# Free-surface relief of lateral composition modulation

## Result

A film of thickness $h$ lies coherently on a semi-infinite, unmodulated substrate. Both are linearly elastic and isotropic, with the same Young's modulus $E$ and Poisson's ratio $\nu$. The film carries the misfit $e_0\cos qx$ at all depths, with period $\Lambda=2\pi/q$. Its elastic energy per unit area, substrate included, is

$$W=\frac{E e_0^2}{2(1-\nu)}\left[h-\frac{1+\nu}{q}\left(1-e^{-qh}\right)^2\right].\tag{1}$$

The first term, $W_0=Ee_0^2h/[2(1-\nu)]$, is the energy of the same layer buried in an infinite solid. The second is the relief given by the free surface. The fractional relief

$$R=1-\frac{W}{W_0}=(1+\nu)\,\Phi(qh),\qquad \Phi(\xi)=\frac{(1-e^{-\xi})^2}{\xi},\tag{2}$$

is greatest at $qh$ = 1.26, where $\Phi$ = 0.407.

## Premises and conventions

The solid fills $z\ge0$, with $z$ the depth below the surface; the film is $0<z<h$. The surface is plane before deformation and carries neither traction nor surface stress. The moduli satisfy $E>0$ and $-1<\nu<1/2$.

The misfit $\epsilon^*=(a-a_s)/a_s$ compares the local stress-free lattice parameter $a$ with that of the substrate, $a_s$. It is a small stress-free strain, equal in all three directions. We allow a general depth profile,

$$\epsilon^*=f(z)\cos qx,$$

with $q>0$, $f$ bounded and piecewise continuous, and $f=0$ for $z>h$. Equation (1) is the case $f=e_0$ in the film.

The displacement $u_i$ has $u_y=0$, is independent of $y$, has period $\Lambda$ in $x$ and vanishes as $z\to\infty$. Displacement and traction are continuous at $z=h$. Tension is positive, repeated indices are summed, and $\langle\ \rangle$ is the average over a period in $x$. With the total strain $\varepsilon_{ij}=(\partial_iu_j+\partial_ju_i)/2$, Hooke's law and equilibrium read

$$\sigma_{ij}=\lambda\varepsilon_{kk}\delta_{ij}+2\mu\varepsilon_{ij}-(3\lambda+2\mu)\epsilon^*\delta_{ij},\qquad \partial_j\sigma_{ij}=0,\tag{3}$$

where $\mu=E/[2(1+\nu)]$ and $\lambda=2\mu\nu/(1-2\nu)$. The abbreviations

$$Y=\frac{E}{1-\nu},\qquad m=\frac{1+\nu}{1-\nu}$$

obey $3\lambda+2\mu=m(\lambda+2\mu)$ and $2\mu m=Y$.

## Problem 1. The energy follows from the trace of the stress

(a) Show that the elastic energy per unit area is

$$W=-\frac12\int_0^\infty\langle\epsilon^*\sigma_{kk}\rangle\,dz.\tag{4}$$

(b) Show that a film of uniform misfit $\epsilon^*$ on an unstrained substrate stores the energy $Y\epsilon^{*2}$ per unit volume.

**Solution.** (a) The elastic strain is $\varepsilon_{ij}-\epsilon^*\delta_{ij}$, so the energy density is

$$w=\tfrac12\sigma_{ij}\varepsilon_{ij}-\tfrac12\epsilon^*\sigma_{kk}.$$

The stress is symmetric and free of divergence, hence $\sigma_{ij}\varepsilon_{ij}=\partial_j(\sigma_{ij}u_i)$. Integrate this over one period and all depths with the divergence theorem. The two side faces cancel by periodicity. The surface contributes nothing because its traction is zero, and the fields vanish at infinite depth. The two sides of the interface cancel because displacement and traction are continuous. The first term of $w$ therefore integrates to zero, and the second gives (4).

(b) The substrate imposes $\varepsilon_{xx}=\varepsilon_{yy}=0$, and the free surface imposes $\sigma_{zz}=0$. Equation (3) then gives $\varepsilon_{zz}=m\epsilon^*$ and $\sigma_{xx}=\sigma_{yy}=-2\mu m\epsilon^*=-Y\epsilon^*$. Each in-plane elastic strain is $-\epsilon^*$, so $w=Y\epsilon^{*2}$.

## Problem 2. The buried layer

Let the solid fill all space, with $f=0$ for $z<0$. Show that its energy per unit area is

$$W_0=\frac Y2\int_0^h f^2\,dz\tag{5}$$

for every $q$, and that the plane $z=0$ carries the stresses

$$\sigma^P_{zz}=-p\cos qx,\qquad \sigma^P_{xz}=p\sin qx,\tag{6}$$

where the superscript $P$ marks the buried-layer field and

$$p=\frac{YqJ}{2},\qquad J=\int_0^h f(z)\,e^{-qz}\,dz.$$

**Solution.** Put $u^P_i=\partial_i\phi$ and require $\nabla^2\phi=m\epsilon^*$. Then $\varepsilon_{kk}=m\epsilon^*$, and (3) becomes

$$\sigma^P_{ij}=2\mu\left(\partial_i\partial_j\phi-\delta_{ij}\nabla^2\phi\right).$$

The divergence of this tensor vanishes identically, so equilibrium holds. With $\phi=g(z)\cos qx$ the condition on $\phi$ is $g''-q^2g=mf$. The decaying Green's function of this equation is $-e^{-q|z|}/(2q)$, which gives

$$g(z)=-\frac{m}{2q}\int_0^h f(z')\,e^{-q|z-z'|}\,dz'.\tag{7}$$

The stresses are

$$\sigma^P_{xx}=-2\mu g''\cos qx,\qquad \sigma^P_{yy}=-Yf\cos qx,$$

$$\sigma^P_{zz}=2\mu q^2g\cos qx,\qquad \sigma^P_{xz}=-2\mu qg'\sin qx.$$

Because $f$ is bounded, $g$ and $g'$ are continuous. So are the displacement and the traction on each plane of constant $z$. The trace is

$$\sigma^P_{kk}=-4\mu\nabla^2\phi=-2Yf\cos qx.\tag{8}$$

The proof of (4) carries over, with decay as $z\to-\infty$ in place of the free surface. Inserting (8) and using $\langle\cos^2qx\rangle=1/2$ gives (5). By Problem 1(b), this equals the uniform-film energy density $Y\epsilon^{*2}$ averaged over the modulation and integrated over the layer.

For $z\le0$, equation (7) reduces to $g=-mJe^{qz}/(2q)$. Hence $g(0)=-mJ/(2q)$ and $g'(0)=-mJ/2$. With $2\mu m=Y$ these values give (6).

For $f=e_0$ the integral (7) is

$$g=-\frac{me_0}{2q^2}\left[2-e^{-qz}-e^{-q(h-z)}\right]\quad(0<z<h),$$

$$g=-\frac{me_0}{2q^2}\left(e^{qh}-1\right)e^{-qz}\quad(z>h).$$

## Problem 3. Freeing the surface

Put $s=qz$. Show that the traction (6) is removed by adding, in $z\ge0$, the misfit-free field

$$u^H_x=\frac{p}{2\mu q}(3-4\nu-2s)\,e^{-s}\sin qx,$$

$$u^H_z=-\frac{p}{2\mu q}(3-4\nu+2s)\,e^{-s}\cos qx.$$

Show that the total stress then has the trace

$$\sigma_{kk}=-2Y\left[f(z)-(1+\nu)\,qJe^{-qz}\right]\cos qx,\tag{9}$$

and that the surface moves outward by

$$\zeta(x)=2(1+\nu)J\cos qx.\tag{10}$$

**Solution.** Differentiation gives the strains

$$2\mu\varepsilon^H_{xx}=p(3-4\nu-2s)\,e^{-s}\cos qx,$$

$$2\mu\varepsilon^H_{zz}=p(1-4\nu+2s)\,e^{-s}\cos qx,$$

$$2\mu\varepsilon^H_{xz}=p(2s-1)\,e^{-s}\sin qx.$$

The sum of the first two is $4(1-2\nu)pe^{-s}\cos qx$, so $\lambda\varepsilon^H_{kk}=4\nu pe^{-s}\cos qx$. Hooke's law without misfit yields

$$\sigma^H_{xx}=p(3-2s)\,e^{-s}\cos qx,\qquad \sigma^H_{yy}=4\nu p\,e^{-s}\cos qx,$$

$$\sigma^H_{zz}=p(1+2s)\,e^{-s}\cos qx,\qquad \sigma^H_{xz}=p(2s-1)\,e^{-s}\sin qx.$$

Both equilibrium equations hold:

$$\partial_x\sigma^H_{xx}+\partial_z\sigma^H_{xz}=qp\left[-(3-2s)+(3-2s)\right]e^{-s}\sin qx=0,$$

$$\partial_x\sigma^H_{xz}+\partial_z\sigma^H_{zz}=qp\left[(2s-1)+(1-2s)\right]e^{-s}\cos qx=0.$$

At $s=0$ we have $\sigma^H_{zz}=p\cos qx$ and $\sigma^H_{xz}=-p\sin qx$, which cancel (6). The added field decays with depth. It is smooth across $z=h$, and since film and substrate have equal moduli its traction is continuous there. The sum of the two fields thus meets all the conditions, and by Kirchhoff's uniqueness theorem for a positive-definite elastic energy it is the solution.

The added trace is

$$\sigma^H_{kk}=4(1+\nu)p\,e^{-s}\cos qx=2(1+\nu)YqJe^{-qz}\cos qx,$$

and its sum with (8) is (9).

The outward direction is $-z$, so $\zeta=-u_z$ at $z=0$. Using $g'(0)=-mJ/2$ and $p/(2\mu q)=mJ/2$,

$$\zeta=\frac{mJ}{2}\left[1+(3-4\nu)\right]\cos qx=2(1-\nu)mJ\cos qx,$$

which is (10). For a depth-independent modulation $J$ has the sign of $e_0$, so the surface bulges where the lattice parameter is larger than the substrate's.

## Problem 4. The energy of the film

Show that for any depth profile

$$W=\frac Y2\left[\int_0^h f^2\,dz-(1+\nu)\,qJ^2\right],\tag{11}$$

and deduce (1) and (2).

**Solution.** Insert (9) into (4). The average over $x$ supplies a factor $1/2$, so

$$W=\frac Y2\int_0^h f(z)\left[f(z)-(1+\nu)\,qJe^{-qz}\right]dz.$$

The second integral is $J$ again, which proves (11). The range of integration is the film because $\epsilon^*$ vanishes below it; the energy stored in the substrate is included, since (4) was derived from the whole solid. As $1+\nu>0$, the free surface lowers the energy below (5) whenever $J\ne0$.

For $f=e_0$,

$$\int_0^h f^2\,dz=e_0^2h,\qquad J=\frac{e_0}{q}\left(1-e^{-qh}\right).$$

Substitution in (11) gives (1). Dividing the relief term by $W_0=Ye_0^2h/2$ gives (2). The fractional relief is independent of $E$ and $e_0$, and the two lengths enter it through the product $\xi=qh$.

## Problem 5. The thickness of greatest relief

(a) Show that $\Phi$ has a single maximum, at the positive root $\xi_*$ of

$$e^{\xi}=1+2\xi,\tag{12}$$

and that $\Phi(\xi_*)=4\xi_*/(1+2\xi_*)^2$.

(b) Find the behaviour of the relief in thin and thick films.

(c) Show that, at fixed $q$ and $e_0$, added film thickness costs the least elastic energy at $qh=\ln2$.

**Solution.** (a) The derivative is

$$\Phi'(\xi)=\frac{(1-e^{-\xi})\,e^{-\xi}}{\xi^2}\left(1+2\xi-e^{\xi}\right).$$

The prefactor is positive for $\xi>0$. The last bracket is strictly concave, starts from zero with slope 1, and tends to $-\infty$. It therefore changes sign once, from positive to negative, and $\Phi$ has a single maximum. Solving (12) numerically gives $\xi_*$ = 1.256.

At the root, $1-e^{-\xi_*}=2\xi_*/(1+2\xi_*)$. Hence $\Phi(\xi_*)=4\xi_*/(1+2\xi_*)^2$ = 0.4073. The position of the maximum does not depend on $\nu$. For a given period the thickness of greatest fractional relief is $h_*=\xi_*/q$, or 0.200 times $\Lambda$. For a given thickness the period of greatest fractional relief is 5.00 times $h$.

(b) As $\xi\to0$, $\Phi/\xi\to1$, so $R$ vanishes as $(1+\nu)qh$. The energy per unit volume of a thin film tends to the average of the uniform-film value of Problem 1(b).

As $\xi\to\infty$, $\xi\Phi\to1$, so $R$ vanishes as $(1+\nu)/(qh)$. The absolute relief rises monotonically with $h$ to a limit:

$$W_0-W=\frac{Ye_0^2}{2}\,\frac{1+\nu}{q}\left(1-e^{-qh}\right)^2\;\to\;\frac{Ye_0^2}{2}\,\frac{1+\nu}{q}.\tag{13}$$

This limit equals the buried-layer energy of a thickness $(1+\nu)/q$. It is finite because the relieving part of the trace (9) decays with depth as $e^{-qz}$.

(c) Differentiating (1),

$$\frac{dW}{dh}=\frac{Ye_0^2}{2}\left[1-2(1+\nu)\,e^{-qh}\left(1-e^{-qh}\right)\right].$$

The product $e^{-qh}(1-e^{-qh})$ has its greatest value, $1/4$, at $e^{-qh}=1/2$. There $dW/dh=Ye_0^2(1-\nu)/4=Ee_0^2/4$. The energy of an added layer is thus least at $qh=\ln2$, whereas the mean energy per unit volume, $W/h$, is least at $qh=\xi_*$.

## Problem 6. The bound over all depth profiles

Show that the fractional relief $R=1-W/W_0$ of any nonzero profile confined to the film obeys

$$R\le R_{\mathrm{b}}=\frac{1+\nu}{2}\left(1-e^{-2qh}\right),\tag{14}$$

with equality for $f\propto e^{-qz}$. Compare the depth-independent modulation with this bound.

**Solution.** From (5) and (11),

$$R=\frac{(1+\nu)\,qJ^2}{\int_0^h f^2\,dz}.$$

The Cauchy–Schwarz inequality gives

$$J^2\le\int_0^h f^2\,dz\int_0^h e^{-2qz}\,dz=\frac{1-e^{-2qh}}{2q}\int_0^h f^2\,dz,$$

with equality when $f$ is proportional to $e^{-qz}$ in the film. This proves (14). Since $R_{\mathrm b}<(1+\nu)/2$, every profile keeps more than the fraction $(1-\nu)/2$ of its buried-layer energy.

For the depth-independent modulation, dividing (2) by (14) and writing $1-e^{-2\xi}=(1-e^{-\xi})(1+e^{-\xi})$ gives

$$\frac{R}{R_{\mathrm b}}=\frac2\xi\tanh\frac\xi2.$$

The ratio tends to 1 in thin films and equals 0.886 at $\xi_*$. The bound rises monotonically with $qh$, so the maximum found in Problem 5 is a property of the depth-independent profile.

The relief $R$ of the depth-independent modulation is compared with the bound $R_{\mathrm b}$ in the figure, where both are divided by $1+\nu$ and so depend on $qh$ alone. The two curves rise together in thin films and have begun to part by $\xi_*$ = 1.26, where $R/(1+\nu)$ reaches its maximum of 0.407. In thicker films it falls as $1/(qh)$, while $R_{\mathrm b}/(1+\nu)$ levels off at $1/2$.

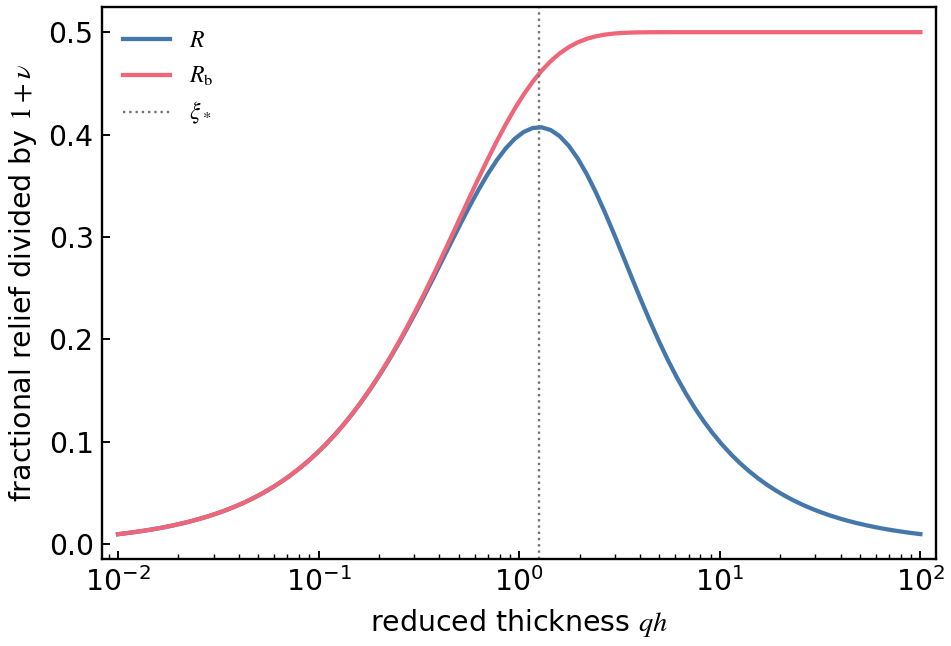

## Problem 7. The shift of the instability temperature

Let a fraction $c$ of the sites of one sublattice hold one of two species, the other sublattice keeping a fixed composition. The mean value $\bar c$ is lattice matched to the substrate, and the misfit is linear in composition, $\epsilon^*=\eta(c-\bar c)$. Take the chemical free energy per unit volume of a regular solution, with no gradient term:

$$\psi=N\left\{\Omega c(1-c)+k_BT\left[c\ln c+(1-c)\ln(1-c)\right]\right\}.$$

Here $N$ is the number of sublattice sites per unit volume, $\Omega$ the interaction energy per site, $T$ the temperature and $k_B$ Boltzmann's constant. The parameters $N$, $\Omega$, $\eta$ and the moduli are independent of $c$ and $T$. Show that an infinitesimal modulation of fractional relief $R$ lowers the free energy when $T$ is below

$$T_s=\frac{2\bar c(1-\bar c)}{k_B}\left[\Omega-\frac{Y\eta^2}{N}(1-R)\right].\tag{15}$$

**Solution.** Put $c-\bar c=\gamma(z)\cos qx$ in the film, so that $f=\eta\gamma$. Expand $\psi$ about $\bar c$. The linear term averages to zero over a period, and the quadratic term gives $\tfrac14\psi''(\bar c)\int_0^h\gamma^2dz$ per unit area. The elastic energy is $(1-R)W_0$, with $W_0$ from (5). To second order in $\gamma$ the free energy per unit area changes by

$$\Delta F=\frac14\left[\psi''(\bar c)+2Y\eta^2(1-R)\right]\int_0^h\gamma^2\,dz,$$

where

$$\psi''(\bar c)=N\left[\frac{k_BT}{\bar c(1-\bar c)}-2\Omega\right].$$

The bracket in $\Delta F$ increases linearly with $T$ and vanishes at (15). If (15) is negative, that modulation raises the free energy at every positive temperature.

Setting $R=0$ gives the threshold $T_0$ of the buried layer. Dropping the elastic term gives the chemical spinodal temperature $T_{\mathrm{ch}}=2\bar c(1-\bar c)\Omega/k_B$. In these terms,

$$T_s=T_0+R\,(T_{\mathrm{ch}}-T_0).\tag{16}$$

The free surface therefore restores the fraction $R$ of the temperature interval by which coherency strain lowers the spinodal. Among depth-independent modulations of a given film, the one with $qh=\xi_*$ has the highest threshold.

## Problem 8. GaInAsP on InP with a period of 100 nm

A GaInAsP film, lattice matched on average to its InP substrate, has a Ga fraction $c=\bar c+c_0\cos qx$ on the group-III sublattice, with $\Lambda$ = 100 nm. The ratio of As to P is uniform. Describe film and substrate by the isotropic model above, with these assumed parameters:

- elastic constants $E$ = 60 GPa and $\nu$ = 0.35;
- mean Ga fraction $\bar c$ = 0.3 and amplitude $c_0$ = 0.03;
- misfit coefficient $\eta$ = −0.07;
- site density $N$ = 2 × 10²² cm⁻³ and interaction energy $\Omega$ = 0.15 eV.

The results are those of this model.

(a) Find the thickness of greatest fractional relief, and the energy and surface undulation at that thickness.

(b) Find the range of thickness in which $R$ exceeds half its maximum.

(c) Find the relief, energy and instability temperature at $h_*$ and for films of 5, 50, 200 and 1000 nm.

**Solution.** (a) The wave number is $q$ = 0.0628 nm⁻¹ and the misfit amplitude is $|e_0|=|\eta|c_0$ = 0.00210. With $Y$ = 92.3 GPa, the buried-layer energy per unit volume is $Ye_0^2/2$ = 2.04 × 10⁵ J/m³.

By Problem 5 the fractional relief is greatest at $h_*$ = 20.0 nm, where $R$ = 0.550. The free surface lowers the energy from $W_0$ = 4.07 mJ/m² to $W$ = 1.83 mJ/m².

The same energy follows from the total stress $\sigma^P_{ij}+\sigma^H_{ij}$ of Problems 2 and 3 without use of (4). In terms of stress the energy density is

$$w=\frac{(1+\nu)\,\sigma_{ij}\sigma_{ij}-\nu\,(\sigma_{kk})^2}{2E}.$$

Numerical integration of $\langle w\rangle$ over depth gives 1.65 mJ/m² in the film and 0.181 mJ/m² in the substrate. Their sum is the value given by (1).

By (10) the surface undulates with the amplitude $2(1+\nu)|e_0|(1-e^{-\xi_*})/q$ = 0.0646 nm. Since $\eta$ is negative, the crests lie over the Ga-poor stripes.

(b) The equation $\Phi(\xi)=\Phi(\xi_*)/2$ has one root on each side of the maximum, at $\xi$ = 0.263 and $\xi$ = 4.83. The relief exceeds half its maximum for thicknesses between 4.19 nm and 76.9 nm.

(c) Problem 7 gives $T_{\mathrm{ch}}$ = 731 K and $T_0$ = 43.1 K. Equations (1), (2) and (16) then give the table.

| $h$ (nm) | $qh$ | $R$ | $W_0$ (mJ/m²) | $W$ (mJ/m²) | $T_s$ (K) |
|---|---|---|---|---|---|
| 5 | 0.314 | 0.312 | 1.02 | 0.700 | 258 |
| 20.0 | 1.26 | 0.550 | 4.07 | 1.83 | 421 |
| 50 | 3.14 | 0.393 | 10.2 | 6.17 | 314 |
| 200 | 12.6 | 0.107 | 40.7 | 36.3 | 117 |
| 1000 | 62.8 | 0.0215 | 204 | 199 | 57.9 |

In thick films the absolute relief (13) tends to 4.37 mJ/m², the buried-layer energy of a thickness of 21.5 nm, and $T_s$ tends to $T_0$. At $h_*$, a profile proportional to $e^{-qz}$ would reach the bound (14), $R_{\mathrm b}$ = 0.620, with a threshold of 470 K.

For the depth-independent modulation of period 100 nm, the model film is least stable at a thickness of 20.0 nm. There the free surface removes 55.0 % of the elastic energy and raises the instability temperature by 378 K above that of the buried layer.